# Exact transmission of the truncated depletion parabola

**Conventions.** The coordinate $s$ runs from the depletion edge ($s=0$) towards the metal, whose interface lies at $s=W$. Energies are counted from the conduction band edge of the neutral bulk. The elementary charge is $q>0$, the donor density $N$, the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Electrons arrive at normal incidence with energy $E>0$ and have the same isotropic effective mass $m$ on both sides.

## Problem 1: From donors to a wave equation

*The layer $0<s<W$ holds ionised donors of uniform density and no mobile charge. Find the band edge there and the equation for the envelope function $\psi$.*

**Lecturer:** Poisson's equation for the electron's potential energy reads $E_c''=q^2N/\varepsilon$. The bulk is neutral, so $E_c$ and $E_c'$ vanish at $s=0$. Two integrations give

$$E_c(s)=\frac{q^2N}{2\varepsilon}\,s^2 .$$

**Student:** So the electron sees an oscillator?

**Lecturer:** Half of one, cut off at $s=W$. For $s<0$ the band is flat, and for $s>W$ there is a flat metal band. Put $E_c$ into $-\frac{\hbar^2}{2m}\psi''+E_c\psi=E\psi$:

$$\psi''=\left(\frac{s^2}{\ell^4}-k^2\right)\psi,\qquad \ell^4=\frac{\hbar^2\varepsilon}{mq^2N},\qquad k=\frac{\sqrt{2mE}}{\hbar}.$$

With $z=s/\ell$ and $\kappa=k\ell$ this is Weber's equation, $\psi_{zz}=(z^2-\kappa^2)\psi$.

## Problem 2: Two solutions fixed at the depletion edge

*Find solutions with $u(0)=1$, $u'(0)=0$ and $v(0)=0$, $v'(0)=1$, and evaluate $uv'-u'v$.*

**Student:** Even and odd about $s=0$? The potential isn't symmetric there. It's flat on one side.

**Lecturer:** The parity belongs to the solutions of Weber's equation, continued to negative $s$. We use them for $0\le s\le W$ alone, and what matters is their values at the edge.

Write $\psi=e^{-z^2/2}f$. Then $f_{zz}-2zf_z+(\kappa^2-1)f=0$. With $y=z^2$ this becomes Kummer's equation,

$$y f_{yy}+\left(\tfrac12-y\right)f_y-\tfrac{1-\kappa^2}{4}\,f=0 .$$

Its two standard solutions, with $M={}_1F_1$, give

$$U(z)=e^{-z^2/2}M\!\left(\tfrac{1-\kappa^2}{4},\tfrac12,z^2\right),\qquad V(z)=z\,e^{-z^2/2}M\!\left(\tfrac{3-\kappa^2}{4},\tfrac32,z^2\right).$$

Since $M=1$ at zero argument, the required solutions are $u(s)=U(s/\ell)$ and $v(s)=\ell\,V(s/\ell)$.

**Student:** And the combination $uv'-u'v$?

**Lecturer:** Its derivative is $uv''-u''v$, which vanishes because both functions obey the same equation without a first derivative. Its value at $s=0$ is 1, so $uv'-u'v=1$ throughout the layer.

## Problem 3: Matching to the metal

*A wave of unit amplitude arrives from the bulk. In the metal the wavevector is $p>0$. Find the transmission $T$.*

**Lecturer:** Outside the layer,

$$\psi=e^{iks}+r\,e^{-iks}\ (s<0),\qquad \psi=t\,e^{ip(s-W)}\ (s>W).$$

The potential jump at the interface is finite and the masses are equal, so $\psi$ and $\psi'$ are continuous. Inside, $\psi=Au+Bv$, with $A=\psi(0)=1+r$ and $B=\psi'(0)=ik(1-r)$.

**Student:** That leaves four unknowns.

**Lecturer:** Start from the metal. From here on $u,v,u',v'$ denote values at $s=W$. There,

$$Au+Bv=t,\qquad Au'+Bv'=ipt .$$

The determinant is 1 by Problem 2, so

$$A=t\,(v'-ipv),\qquad B=t\,(ipu-u').$$

Eliminate $r$ through $ikA+B=2ik$:

$$2ik=t\left[(kpv-u')+i(kv'+pu)\right].$$

**Student:** Then $T=|t|^2$.

**Lecturer:** That would compare densities. Transmission compares currents, and with equal masses the current of a plane wave is proportional to wavevector times squared amplitude. Hence $T=(p/k)|t|^2$:

$$\boxed{T=\frac{4kp}{(kv'+pu)^2+(u'-kpv)^2}}$$

## Problem 4: Does the current add up?

*Show that $|r|^2+T=1$, and recover the bare step for $W\to0$ at fixed $k$ and $p$.*

**Student:** I'd like proof that this can't exceed one.

**Lecturer:** Take the other combination, $ikA-B=2ikr$. With $D$ for the denominator of $T$, it gives

$$|r|^2=\frac{(kv'-pu)^2+(u'+kpv)^2}{D}.$$

Subtract this numerator from $D$. The squares cancel and the cross terms leave $4kp(uv'-u'v)=4kp$. So $1-|r|^2=4kp/D=T$, and since $|r|^2\ge0$, $T\le1$.

For $W\to0$ we have $u=v'=1$ and $v=u'=0$, so $T\to4kp/(k+p)^2$, the transmission of a potential step.

## Problem 5: A model of NiSi on n-type Si

*Apply the result at zero bias to an electron at the Fermi level, for $N=$ 3 × 10²⁰ cm$^{-3}$.*

**Lecturer:** For silicon we take $\varepsilon_r=$ 11.7 at 300 K (compiled value, Ioffe Institute). The rest is a model with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| effective mass $m/m_e$, both sides | 0.3 |
| number $g$ of equal spherical valleys | 6 |
| barrier $\Phi$ from Fermi level to band edge at the interface | 0.65 eV |
| Fermi level above the metal band bottom, $E_m$ | 5 eV |

Each valley is treated alone, with wavevectors counted from its minimum. All donors are ionised, and the states are filled as at zero temperature.

**Student:** Can't I choose the Fermi energy too?

**Lecturer:** No, the density fixes it. Two spins and $g$ valleys filled up to $k$ hold $N=gk^3/(3\pi^2)$ electrons per volume. Therefore

$$k=\left(\frac{3\pi^2N}{g}\right)^{1/3},\qquad E_F=\frac{\hbar^2k^2}{2m},\qquad p=\frac{\sqrt{2mE_m}}{\hbar}.$$

This gives $k=$ 1.14 nm$^{-1}$, $E_F=$ 0.165 eV and $p=$ 6.27 nm$^{-1}$. The parabola must rise from the bulk band edge to $\Phi+E_F$, so

$$W=\sqrt{\frac{2\varepsilon(\Phi+E_F)}{q^2N}} .$$

The width is 1.87 nm, and the Weber length $\ell$ is 0.860 nm.

**Student:** Now the units get messy: $v$ is a length and $u'$ an inverse length.

**Lecturer:** Multiply numerator and denominator by $\ell^2$. With $P=p\ell$ and $Z=W/\ell$,

$$T=\frac{4\kappa P}{(\kappa V'+PU)^2+(U'-\kappa PV)^2},$$

where the functions and their $z$-derivatives are taken at $Z$:

| Quantity | Value |
|---|---|
| $\kappa$ | 0.9803 |
| $P$ | 5.397 |
| $Z$ | 2.179 |
| $U(Z)$ | 0.1907 |
| $U'(Z)$ | −0.03856 |
| $V(Z)$ | 2.961 |
| $V'(Z)$ | 4.645 |

The transmission is **$T=$ 0.0762**.

**Student:** I could have written $e^{-2G}$, with $G$ the integral of the decay constant, and skipped the Weber functions.

**Lecturer:** Let's test that. The electron meets the band edge where $s^2/\ell^4=k^2$, at $s_0=k\ell^2=$ 0.843 nm. Integrating from there to the interface gives

$$2G=2\int_{\kappa}^{Z}\!\sqrt{z^2-\kappa^2}\,dz=Z\sqrt{Z^2-\kappa^2}-\kappa^2\operatorname{arcosh}\frac{Z}{\kappa}.$$

So $e^{-2G}=$ 0.0573, which is below the exact value for this potential. The ratio $T/e^{-2G}$ is 1.33.

**Student:** Where does the difference come from, if the barrier is the same?

**Lecturer:** Look at what each formula contains. $G$ depends on $\kappa$ and $Z$, but not on $P$: the bare exponential gives the same answer for every metal band depth. The boxed result contains $p$ because it matches both the value and the slope of the wave at the interface. It also keeps the reflection at the depletion edge and within the parabola.

The metal band depth $E_m$ is varied in the plot, with $N=$ 3 × 10²⁰ cm$^{-3}$, $\Phi=$ 0.65 eV, $m/m_e=$ 0.3, $g=$ 6 and $\varepsilon_r=$ 11.7 held fixed. The exact transmission rises to a maximum in a shallow metal band and then falls, while $e^{-2G}$ stays constant. At the assumed depth the exact value lies above the exponential, but in a deep enough band it drops below.

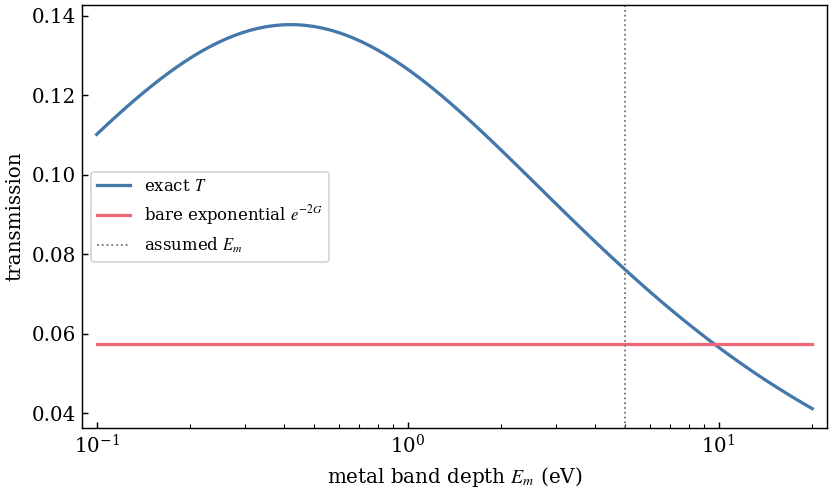

**Student:** And "exact" means exact for NiSi?

**Lecturer:** It means that the wave equation was solved without approximation for the stated potential and equal masses. The number for $T$ belongs to the model, since it rests on the assumed mass, valleys, barrier and metal band depth.